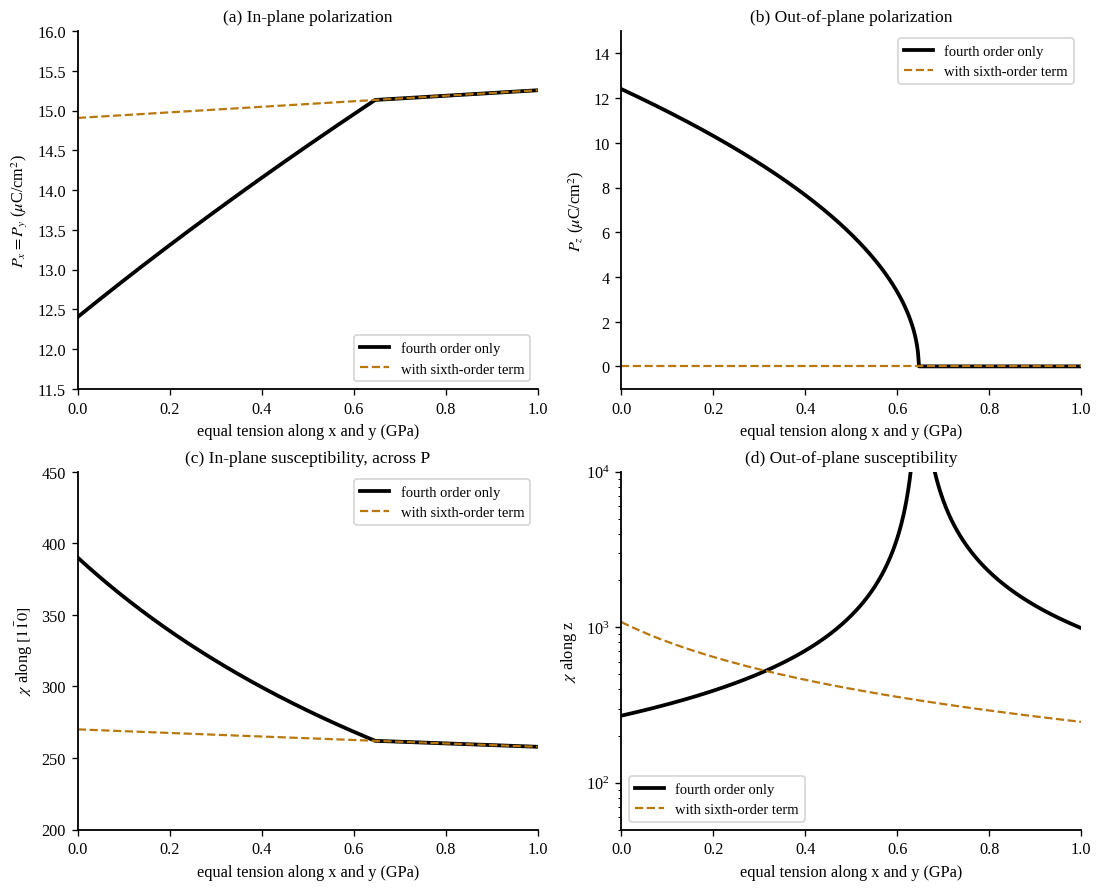

Two model ferroelectrics, P and Q, are held under equal tension along the cube axes x and y. Both are polarized along the face diagonal [110], and the rig covers only 0.7 to 1.0 GPa. There are two explanations:

- **Forced:** without tension the polarization would lie along [111]; the pull has laid it flat.
- **Native:** the [110] state is stable without tension, held by a sixth-order energy term $\tau P_x^2P_y^2P_z^2$ with $\tau>0$.

**Task.** Choose one quantity to measure that separates the explanations within this range. Then name the specimens: between 0.8 and 1.0 GPa, P's signal falls by more than half, Q's by less than a fifth. The signal's scale factor is unknown.

**Line of reasoning**

Cover everything left of 0.7 GPa. In three panels the solid and dashed curves now lie on top of each other, so even perfect data there would decide nothing. The sixth-order term explains why: with $P_z=0$ it vanishes, and so does its effect on the in-plane polarization and in-plane stiffness. It acts only on the stiffness against tilting out of the plane. The quantity to measure is therefore $\chi_z$, the small-signal susceptibility along z, with electrodes on the z faces.

In panel (d), P follows the right-hand black branch and Q the dashed curve. P is forced, Q native.

The steepness carries the verdict because tension adds to the tilting stiffness almost in proportion to the stress $\sigma$. In the flat state, then, $1/\chi_z\propto\sigma-\sigma_0$, where $\sigma_0$ is the stress at which the stiffness extrapolates to zero. With $r=\chi_z(0.8)/\chi_z(1.0)$,

$$\sigma_0=\frac{0.8\,r-1.0}{r-1}\ \text{GPa}.$$

The unknown scale factor cancels in $r$. For Q, the dashed curve gives about 290 and 245, so $r\approx1.18$ and $\sigma_0\approx-0.3$ GPa. The stiffness is still positive at zero tension.

Now read $r$ for P from the black branch. Your $\sigma_0$ should land on the kink in panel (a), a stress the rig never reaches. Below it, the flat state cannot hold.

**The measurement plan**

1. Record $\chi_z$ at several tensions from 0.7 to 1.0 GPa, keeping the stress, not the strain, fixed at each point.
2. Subtract any constant stray capacitance. A scale factor cancels, but an offset does not.
3. Plot $1/\chi_z$ against tension and extend the straight line to zero.
4. Decide by the sign of $\sigma_0$: positive means the flat state needs the pull, negative means it is at least locally stable without it.

The sign is a better criterion than the size of $\chi_z$. The curves come from a Landau energy for uniform polarization with illustrative coefficients, so a real crystal could have quite different susceptibilities, while the meaning of the intercept's sign would remain as long as the line stays straight down to zero tension.